# Dicke narrowing in the diffusion limit and the minimum of the line width

## Premises and notation

I consider one isolated absorption line, of rest angular frequency $\omega_0$, in an ideal gas of molecules of mass $m$ at temperature $T$ and number density $\rho$. The light is a weak plane wave travelling along $z$. Its wavelength is $\lambda$ and its wavenumber is $k=2\pi/\lambda$, and I hold both at their line-centre values across the line. The centre of mass of a molecule moves classically, without recoil and without meeting a wall. Its velocity component $v$ along $z$ has the Maxwell distribution, with zero mean and variance

$$\sigma^2=\frac{k_BT}{m}.$$

The detuning $\Delta=\omega-\omega_0$ is an angular frequency. Every width is a half width at half maximum, that is, the smallest positive detuning at which the profile has fallen to half its central value. I write $W$ for a width in angular frequency and $w=W/2\pi$ for the same width in hertz. Angle brackets denote the equilibrium average over molecules.

## Problem 1. The profile as the transform of a phase correlation

*Express the line profile through the trajectory $z(t)$, for a dipole or a quadrupole transition. Find the profile and its width for molecules in free flight.*

**Solution.** An electric dipole couples to the field at the centre of mass, and an electric quadrupole couples to the field gradient there. Differentiating a plane wave with respect to $z$ multiplies it by $ik$, so both couplings are proportional to $\exp\{i[kz(t)-\omega t]\}$. To first order in the field, the transition amplitude is therefore proportional to

$$\int dt\,\exp\{i[kz(t)-\Delta t]\}.$$

The multipole order enters the prefactor, which drops out when I normalise the profile.

I square the modulus of the amplitude and average. For stationary motion the Wiener–Khinchin theorem gives the absorption rate as the Fourier transform of the phase correlation

$$C(t)=\left\langle e^{ikZ(t)}\right\rangle,\qquad Z(t)=z(t)-z(0).$$

Displacements $Z$ and $-Z$ are equally probable, so $C$ is real and even in $t$. From here on I take $t\ge0$ and write the profile as

$$I(\Delta)=\frac1\pi\int_0^\infty C(t)\cos(\Delta t)\,dt. \tag{1}$$

Its area is $\int I\,d\Delta=C(0)=1$, whatever the motion. A change in the motion redistributes the absorption over frequency and conserves its integral.

In free flight $Z=vt$. For a Gaussian variable $X$ of zero mean, $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. With $X=kvt$ this gives

$$C(t)=e^{-k^2\sigma^2t^2/2},\qquad I(\Delta)=\frac{1}{\sqrt{2\pi}\,k\sigma}\exp\left(-\frac{\Delta^2}{2k^2\sigma^2}\right).$$

The exponential equals one half at $\Delta=k\sigma\sqrt{2\ln2}$. Dividing by $2\pi$, I obtain the Doppler half width in hertz,

$$w_D=\frac{\sigma}{\lambda}\sqrt{2\ln2}. \tag{2}$$

This is the width against which I measure the narrowing.

## Problem 2. The phase correlation when collisions change the velocity

*Let the velocity relax at a rate $\beta$ according to the Langevin equation*

$$\dot v=-\beta v+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2\beta\sigma^2\,\delta(t-t'),$$

*where $\xi$ is Gaussian white noise of zero mean. The collisions leave the internal phase of the molecule unchanged. Find the mean square displacement, the diffusion coefficient and $C(t)$.*

**Solution.** The stationary solution is

$$v(t)=\int_0^\infty e^{-\beta u}\,\xi(t-u)\,du.$$

It is Gaussian, with variance $2\beta\sigma^2\int_0^\infty e^{-2\beta u}du=\sigma^2$. The chosen noise strength thus maintains the Maxwell distribution, and the distribution of instantaneous Doppler shifts $kv$ is the same as in Problem 1.

For $t>0$, the velocity $v(t)$ is the sum of $v(0)e^{-\beta t}$ and a term built from noise that arrives after time zero. That term is independent of $v(0)$, so

$$\langle v(t)v(0)\rangle=\sigma^2e^{-\beta t}.$$

The displacement is $Z(t)=\int_0^t v\,dt'$. Its mean square is a double integral over a square in the two time variables, and the integrand depends on their separation $u$. Collecting the points of equal separation gives

$$\langle Z^2\rangle=2\int_0^t(t-u)\,\sigma^2e^{-\beta u}\,du=\frac{2\sigma^2}{\beta^2}\left(\beta t-1+e^{-\beta t}\right). \tag{3}$$

I define the diffusion coefficient by $\langle Z^2\rangle/2t\to D$ as $t\to\infty$. I define the mean free path $\ell$ of this model as the distance covered at speed $\sigma$ in one relaxation time. Then

$$D=\frac{\sigma^2}{\beta}=\sigma\ell,\qquad \ell=\frac{\sigma}{\beta}. \tag{4}$$

Since $Z$ is linear in the Gaussian noise, it is Gaussian, and $C=\exp(-k^2\langle Z^2\rangle/2)$. Inserting (3),

$$C(t)=\exp\left[-a\left(\beta t-1+e^{-\beta t}\right)\right],\qquad a=(k\ell)^2=\frac{k^2D}{\beta}. \tag{5}$$

As $\beta\to0$ at fixed $t$, the exponent tends to $-a\beta^2t^2/2=-k^2\sigma^2t^2/2$, and I recover free flight. The single parameter $k\ell$ fixes the shape of the profile.

## Problem 3. The diffusion limit

*Show that for $\ell\ll1/k$ the profile becomes a Lorentzian. Find its width in hertz, and bound the difference between the profile and the Lorentzian.*

**Solution.** Because $a\beta=k^2D$, I can factor (5) as

$$C(t)=e^{-k^2Dt}\,\exp\left[a\left(1-e^{-\beta t}\right)\right]. \tag{6}$$

The second factor rises from $1$ at $t=0$ to $e^a$ at long times. For $a\ll1$ it stays close to $1$ over the whole time axis, and the phase correlation reduces to

$$C(t)\simeq e^{-k^2Dt}.$$

For an exponential $e^{-Wt}$, the transform (1) is

$$L(\Delta)=\frac1\pi\,\mathrm{Re}\,\frac{1}{W-i\Delta}=\frac1\pi\,\frac{W}{W^2+\Delta^2}. \tag{7}$$

This Lorentzian has half width $W$, which here is $k^2D$. In hertz the diffusion width is

$$w_{\mathrm{diff}}=\frac{k^2D}{2\pi}=\frac{2\pi D}{\lambda^2}. \tag{8}$$

For the bound I note from (6) that $C(t)-e^{-Wt}$ lies between $0$ and $(e^a-1)e^{-Wt}$. I insert this difference in (1) and use $|\cos\Delta t|\le1$. At every detuning,

$$|I(\Delta)-L(\Delta)|\le\frac{e^a-1}{\pi W}=(e^a-1)\,L(0). \tag{9}$$

The error, measured against the peak height, vanishes at least as fast as $(k\ell)^2$.

Dividing (8) by (2) and using $D=\sigma\ell$ gives

$$\frac{w_{\mathrm{diff}}}{w_D}=\frac{k\ell}{\sqrt{2\ln2}}.$$

For $k\ell\ll1$ the line is therefore narrower than the Doppler line, although the velocity distribution has not changed. This is Dicke narrowing. I can read its cause from (5): the correlation decays in the time $1/(k^2D)=1/(a\beta)$, which contains $1/a$ velocity relaxation times. During that time the Doppler shift takes many values of both signs. Their contributions to the phase $kZ$ partly cancel, and the mean square phase grows as $t$ instead of $t^2$.

## Problem 4. Collisions that interrupt the internal phase

*Let the phase of the transition also receive instantaneous random kicks. They arrive as a Poisson process of rate $r$. Their sizes $\varphi$ are independent of one another and are distributed symmetrically about zero. The kicks are statistically independent of the translational motion. Find the profile in the diffusion limit.*

**Solution.** The amplitude of Problem 1 acquires a factor $e^{i\Phi(t)}$, where $\Phi$ is the sum of the kicks received up to time $t$. By the premise of independence, the average of the product of the internal and translational factors is the product of their averages.

One kick contributes $\chi=\langle e^{i\varphi}\rangle=\langle\cos\varphi\rangle$, which is real because the distribution is symmetric. A sequence of $N$ kicks contributes $\chi^N$. Averaging over the Poisson distribution of $N$ gives

$$\langle e^{i\Phi}\rangle=\sum_{N=0}^\infty e^{-rt}\,\frac{(rt)^N}{N!}\,\chi^N=e^{-\gamma t},\qquad \gamma=r\,\langle1-\cos\varphi\rangle.$$

The dephasing rate $\gamma$ is real and non-negative, so these kicks broaden the line without shifting it. The complete correlation is (6) multiplied by $e^{-\gamma t}$:

$$C(t)=e^{-Wt}\exp\left[a\left(1-e^{-\beta t}\right)\right],\qquad W=k^2D+\gamma. \tag{10}$$

This has the same form as (6), with a larger decay rate. The Lorentzian (7) and the bound (9) both carry over with the new $W$. For $k\ell\ll1$ the two widths add:

$$w=\frac{2\pi D}{\lambda^2}+\frac{\gamma}{2\pi}. \tag{11}$$

## Problem 5. The width minimum

*At fixed temperature and composition, let the collisions be binary, so that $\beta$ and $r$ are both proportional to $\rho$ and the distribution of kick sizes is independent of $\rho$. Find the minimum of the width (11). Determine when this minimum lies inside the diffusion limit.*

**Solution.** By (4), $D$ is proportional to $1/\rho$, while $\gamma$ is proportional to $\rho$. The two coefficients

$$A=\frac{2\pi\rho D}{\lambda^2},\qquad B=\frac{\gamma}{2\pi\rho}$$

are then independent of density, and (11) becomes

$$w(\rho)=\frac A\rho+B\rho. \tag{12}$$

For $B>0$ I complete the square:

$$w(\rho)=2\sqrt{AB}+\left(\sqrt{\frac A\rho}-\sqrt{B\rho}\right)^2.$$

The square is non-negative and vanishes when the two contributions to the width are equal. The minimum and its position are

$$w_{\min}=2\sqrt{AB},\qquad \rho_*=\sqrt{\frac AB}. \tag{13}$$

In these units the curve has no free parameter:

$$\frac{w}{w_{\min}}=\frac12\left(\frac{\rho_*}{\rho}+\frac{\rho}{\rho_*}\right). \tag{14}$$

I derived (12) for $k\ell\ll1$, so I still have to check that $\rho_*$ satisfies this condition. For that purpose I introduce the ratio of the dephasing rate to the velocity relaxation rate,

$$g=\frac{\gamma}{\beta},$$

which is independent of density. At the minimum the two contributions are equal, $k^2D=\gamma$. Dividing by $\beta$ gives $a=g$. Since $a$ is proportional to $1/\rho^2$, its value at any density follows:

$$a=g\left(\frac{\rho_*}{\rho}\right)^2,\qquad k\ell_*=\sqrt g, \tag{15}$$

where $\ell_*$ is the mean free path at $\rho_*$. The minimum lies inside the diffusion limit when $\sqrt g\ll1$. A molecule must lose the memory of its velocity many times before it loses the memory of its internal phase.

The same ratio fixes the depth of the minimum. The product of the coefficients is $AB=D\gamma/\lambda^2=\sigma^2g/\lambda^2$, and with (2) I find

$$w_{\min}=\frac{2\sigma}{\lambda}\sqrt g,\qquad \frac{w_{\min}}{w_D}=\sqrt{\frac{2g}{\ln2}}. \tag{16}$$

The condition that places the minimum in the diffusion limit therefore also places it below the Doppler width.

## Problem 6. The correction to the Lorentzian width

*Transform the complete correlation (10) without taking the diffusion limit. Find the leading correction to the half width for small $a$ and $g$, and find the far wing of the profile.*

**Solution.** I expand the factor $\exp(-ae^{-\beta t})$ in its power series:

$$C(t)=e^a\sum_{n=0}^\infty\frac{(-a)^n}{n!}\,e^{-(W+n\beta)t}.$$

The sum of the absolute values of the terms is at most $e^{2a}e^{-Wt}$, which is integrable, so I may transform term by term. Each exponential gives a Lorentzian by (7):

$$I(\Delta)=\frac{e^a}{\pi}\sum_{n=0}^\infty\frac{(-a)^n}{n!}\,\frac{W+n\beta}{(W+n\beta)^2+\Delta^2}. \tag{17}$$

I call this the full profile. It holds for any $k\ell$ within the premises of Problems 2 and 4. Because $C(t)$ is positive, (1) shows that its maximum is at $\Delta=0$.

Now I set $x=\Delta/W$ and $c=W/\beta=a+g$. Then

$$\pi We^{-a}I=\frac{1}{1+x^2}+\sum_{n=1}^\infty\frac{(-a)^n}{n!}\,\frac{c\,(c+n)}{(c+n)^2+c^2x^2}. \tag{18}$$

Let $x_h$ be the value of $x$ at which the right side has fallen to half its value at $x=0$. The half width of the full profile is then $x_h w$, with $w$ given by (12).

For small $a$ and $g$, and $x$ of order one, the term $n=1$ equals $-ac$ up to terms of third order in $a$ and $g$. The terms with $n\ge2$ start at third order. To second order the profile is thus a Lorentzian on a constant negative background, and the half-height condition reads

$$\frac1{1+x_h^2}-ac=\frac12(1-ac).$$

It gives $1+x_h^2=2/(1+ac)$, so that $x_h^2\simeq1-2ac$ and

$$x_h\simeq1-a(a+g). \tag{19}$$

The factor $e^a$ changes the peak height at first order in $a$, but it cancels from the half-height condition. The relative correction to the width is of second order. At $\rho_*$, where $a=g$, formula (13) exceeds the half width of the full profile by the fraction $2g^2$ to leading order.

For the far wing I multiply (17) by $\Delta^2$ and let $\Delta\to\infty$. The two sums I need are $\sum(-a)^n/n!=e^{-a}$ and $\sum n(-a)^n/n!=-ae^{-a}$. They give

$$\lim_{\Delta\to\infty}\Delta^2I(\Delta)=\frac{W-a\beta}{\pi}=\frac\gamma\pi.$$

The Lorentzian (7) would give $W/\pi$. The diffusion term thus contributes to the width of the core, and it cancels from the $1/\Delta^2$ wing.

## Problem 7. A model of the H₂ quadrupole 1–0 S(1) line

*The label 1–0 S(1) denotes the transition $v=0\to1$, $J=1\to3$, where $v$ now stands for the vibrational quantum number and $J$ for the rotational one. Model this quadrupole line of H₂ as one isolated line with a single dephasing rate. Take a molecular mass of 2 amu, a temperature of 300 K and a reference density $\rho_0$ of 2.5 × 10¹⁹ cm⁻³. Use three assumed, round model parameters:*

- *an assumed line position $1/\lambda$ of 4700 cm⁻¹;*
- *an assumed diffusion coefficient at $\rho_0$ of 1.4 cm²/s;*
- *an assumed pressure-broadening half width $B\rho_0$ of 40 MHz.*

*Find the Doppler width, the minimum width and its density, and the density above the minimum at which the width returns to the Doppler value.*

**Solution.** By Problem 1 the quadrupole line has the same translational phase factor as a dipole line, so the preceding results apply. All the numbers below belong to this model.

The wavelength is 2128 nm, and the length $1/k$ is 339 nm. The velocity spread $\sigma$ is 1117 m/s. Equation (2) gives a Doppler half width $w_D$ of 618 MHz.

At the reference density, (4) gives a relaxation rate $\beta$ of 8.91 × 10⁹ s⁻¹ and a mean free path of 125 nm, so $k\ell$ is 0.370. The diffusion term $A/\rho_0$, from (8), is 194 MHz. The dephasing rate $\gamma=2\pi B\rho_0$ is 2.51 × 10⁸ s⁻¹, and the ratio $g$ is 0.0282.

Equation (13) puts the minimum at 2.20 times $\rho_0$, a density of 5.51 × 10¹⁹ cm⁻³. The corresponding ideal-gas pressure $\rho_*k_BT$ is 228 kPa. The minimum half width is 176 MHz, to which diffusion and dephasing each contribute 88.2 MHz. Its ratio to the Doppler width is 0.285, in agreement with (16).

At this density the mean free path is 56.9 nm. The product $k\ell_*=\sqrt g$ is 0.168, and the expansion parameter $a$ is 0.0282.

To find where the width returns to $w_D$, I set $q=w_D/w_{\min}$ in (14). This gives a quadratic equation for $\rho/\rho_*$, whose upper root is

$$\frac{\rho}{\rho_*}=q+\sqrt{q^2-1}.$$

That density is 15.1 times $\rho_0$. There $k\ell$ is 0.0245, smaller than at the minimum, so the use of (12) is consistent.

## Problem 8. The model H₂ line with the full profile

*For the model line of Problem 7, compare (12) with the half width of the full profile over a range of densities. Check the depth and position of the minimum.*

**Solution.** At each density I take $a$ from (15), sum the series (18) and solve numerically for $x_h$. The last column is the fraction by which the half width of the full profile falls short of (12).

| $\rho/\rho_0$ | $k\ell$ | $A/\rho+B\rho$ (MHz) | Half width of full profile (MHz) | $1-x_h$ |
|---|---|---|---|---|
| 0.2 | 1.85 | 979.6 | 504.8 | 0.48 |
| 0.5 | 0.740 | 408.6 | 356.3 | 0.13 |
| 1 | 0.370 | 234.3 | 230.1 | 0.018 |
| 2 | 0.185 | 177.2 | 176.8 | 0.0020 |
| 5 | 0.0740 | 238.9 | 238.8 | 1.8 × 10⁻⁴ |
| 20 | 0.0185 | 809.7 | 809.7 | 9.5 × 10⁻⁶ |

In the first row $k\ell$ exceeds one, and the premise of (12) is violated. There (12) gives more than the Doppler width, whereas the full profile is already narrower than the Doppler line. The fractional difference decreases from row to row as $k\ell$ falls. In the last row dephasing has made the line wider than the Doppler line.

The half width of the full profile is compared below with the diffusion limit (12) and its two terms, as a function of density for the model line at 300 K. At low density (12) rises above the Doppler width of 618 MHz, while the full profile stays below it. The two curves merge as the density grows, pass through a minimum of 176 MHz near $\rho_*$, where the diffusion and dephasing terms cross, and return to $w_D$ at 15.1 times $\rho_0$.

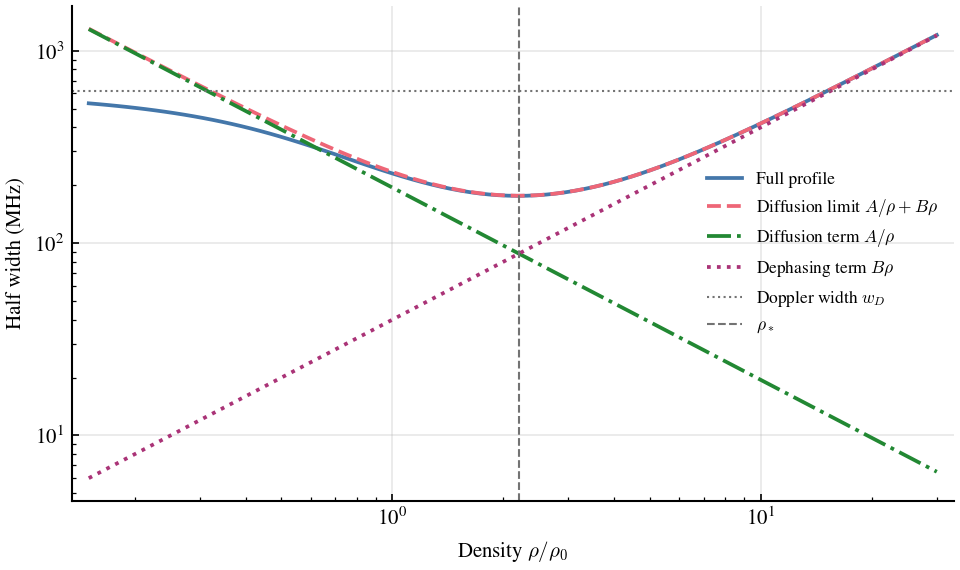

At $\rho_*$ the peak of the full profile exceeds that of the Lorentzian by 2.71 %, within the bound of 2.86 % from (9). Its half width is 176.1 MHz, against 176.3 MHz from (13). The shortfall is 0.15 %, and the leading term $2g^2$ from (19) predicts 0.16 %.

To locate the minimum of the full profile's width, I evaluate it at 0.9 and 1.1 times $\rho_*$. The half widths are 176.9 MHz and 176.9 MHz. Both exceed the value at $\rho_*$, so a minimum lies between these two densities.

For the model 1–0 S(1) line, the diffusion-limit result $2\sqrt{AB}$ at $\rho_*=\sqrt{A/B}$ thus gives a minimum half width of 176 MHz at 228 kPa. This is narrower than the Doppler half width by a factor of 3.50.